Dear Marta,

A void in the adhesive of your dicing tape has a finite limiting tension, and a small-strain calculation misses it. I set out that wrong calculation first, then its repair.

The model is as follows. The adhesive is an infinite, incompressible, rubbery solid with an assumed, time-independent shear modulus G = 40 kPa. It holds one spherical void of initial radius A. The void is empty, surface tension is set to zero, and the load is applied slowly enough for inertia to drop out. Far away the solid carries a hydrostatic tension S. Tensile stress counts as positive, R is the radius of a material point before loading and r its radius afterwards, and the void wall moves from A to a. The question is whether the void comes to rest at S = 130 kPa.

If the void held gas at pressure p, S would be replaced by the excess pressure p + S throughout, because a uniform pressure added to an incompressible solid changes no strain.

THE WRONG ATTEMPT

Everything in this section rests on small strains, and its answer is wrong.

Let u = r − R be the radial displacement. The strains are εr = du/dR and εθ = u/R. Incompressibility is written as

(W1)  εr + 2εθ = 0, so u = B/R², with B = A²(a − A).

The linear stress law gives

(W2)  σθ − σr = 2G(εθ − εr) = 6GB/R³.

Radial equilibrium, dσr/dR = 2(σθ − σr)/R, is integrated from the traction-free wall to infinity:

(W3)  S = ∫ from A to ∞ of 12GB/R⁴ dR = 4GB/A³ = 4G(a/A − 1).

Hence a/A = 1 + S/(4G). Every tension has a finite radius, and there is no limiting load. At 130 kPa the void would grow to a/A = 1.81 and stop. That is the wrong answer.

THE SYMPTOM

Look at the radial stretch dr/dR that belongs to this solution. From u = B/R² it is 1 − 2B/R³, which at the wall becomes

dr/dR = 1 − 2(a/A − 1) = 3 − 2a/A.

For the answer above this equals −0.625. A negative value means that a material shell just outside the wall has passed through the wall: the solid has been turned inside out. The stretch reaches zero at a/A = 3/2, which by W3 is the tension S = 2G, or 80 kPa here. Beyond that tension the attempt describes no possible deformation.

THE FAULTY LINE

The first faulty line is W1. Incompressibility requires the product of the three stretches to be one:

(1 + εr)(1 + εθ)² = 1.

W1 keeps the terms of first order and drops the products of strains. At the wall εθ is a/A − 1 = 0.812, so the products cannot be dropped. W2 and W3 repeat the same replacement: the first uses a stress law linear in strain, and the second writes equilibrium on the undeformed radius. All three lines have to be mended together.

THE MENDED DERIVATION

Let λ = r/R be the hoop stretch. Incompressibility makes the radial stretch 1/λ², and it conserves the volume of solid between the wall and any material sphere:

(M1)  r³ − R³ = a³ − A³.

For the stress law take the incompressible neo-Hookean solid, in which each principal true stress is Gλi² − q, with λi the stretch in that direction and q a pressure fixed by equilibrium. The pressure cancels in the difference:

(M2)  σθ − σr = G(λ² − 1/λ⁴).

Equilibrium now holds on the deformed radius, dσr/dr = 2(σθ − σr)/r. With σr = 0 at r = a and σr = S at infinity,

(M3)  S = ∫ from a to ∞ of 2G(λ² − 1/λ⁴)/r dr.

To integrate, change the variable from r to λ. M1 gives 1/λ³ = 1 − (a³ − A³)/r³, and differentiating this gives

dr/r = −dλ/[λ(λ³ − 1)].

The stretch runs from Λ = a/A at the wall down to 1 at infinity. The minus sign reverses the limits, and since λ² − 1/λ⁴ = (λ³ − 1)(λ³ + 1)/λ⁴, the factor λ³ − 1 cancels:

S = 2G ∫ from 1 to Λ of (1/λ² + 1/λ⁵) dλ

(M4)  S = G[5/2 − 2/Λ − 1/(2Λ⁴)].

The slope dS/dΛ = 2G(1/Λ² + 1/Λ⁵) is positive, so S rises steadily with Λ. As Λ grows without bound, the last two terms vanish and S approaches

(M5)  S* = 5G/2.

In uniaxial tension at stretch λ the same solid carries the true stress G(λ² − 1/λ), whose slope at λ = 1 is Young's modulus E = 3G. The limit is therefore also S* = 5E/6.

Each tension from zero up to, but not including, S* has one spherical equilibrium. At S* and above there is none: the elastic resistance, which is the right-hand side of M4, stays below the applied tension at every radius, so the void finds no place to rest. The initial radius A does not enter S*.

M4 also shows where the wrong attempt came from. At Λ = 1 its slope is 4G, the slope of W3. The two results share their tangent at zero load and part from there.

The plot below shows the tension against the wall stretch, on a logarithmic stretch axis, for G = 40 kPa: M4 as a line, and W3 as dots that stop at your tension of 130 kPa. The dots leave the line soon after zero load and climb past S* to the applied tension, while the line flattens towards S* and stays below it.

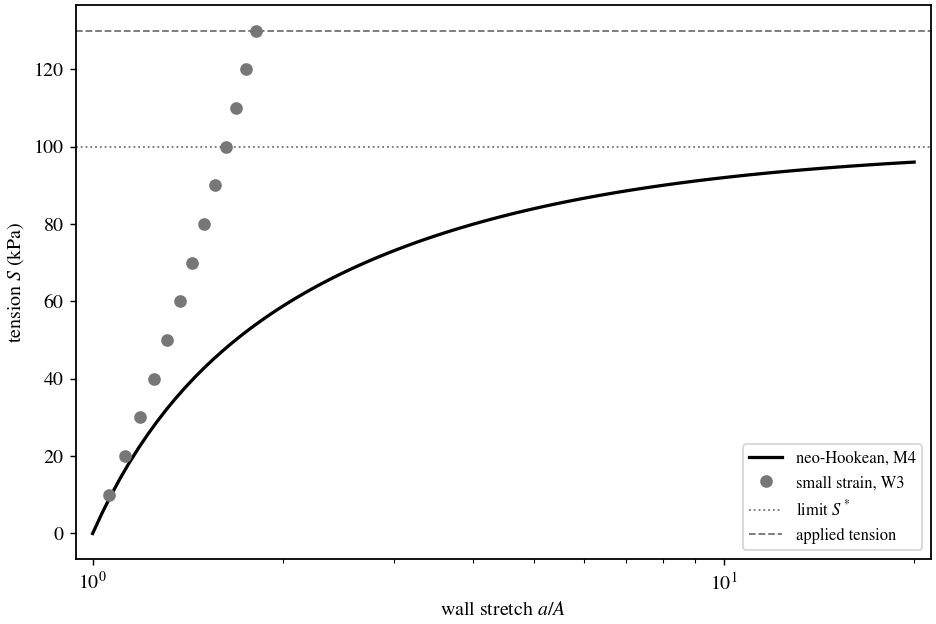

THE SIZE OF THE ERROR

For the assumed modulus the limit is S* = 100 kPa. Your 130 kPa exceeds it by a factor of 1.30. The wrong attempt promises a void at rest with a/A = 1.81; the mended model has no resting void at all, so the error in the radius is unbounded.

The error can also be read as a load. By M4 the stretch a/A = 1.81 is reached at 54.0 kPa. The small-strain formula assigns it 130 kPa, too much by a factor of 2.41.

Below the limit both answers are finite and can be compared directly. At S = 90 kPa:

  small strain, W3:   a/A = 1.56
  neo-Hookean, M4:    a/A = 8.00

The small-strain radius is too small by a factor of 5.12, and the void volume by the cube of that, 134.

So the answer to the question is no: in this model the void does not come to rest at 130 kPa. For a tape with another modulus, put its rubbery G into M5 and compare the hydrostatic tension with 5G/2.

Yours,
Jonas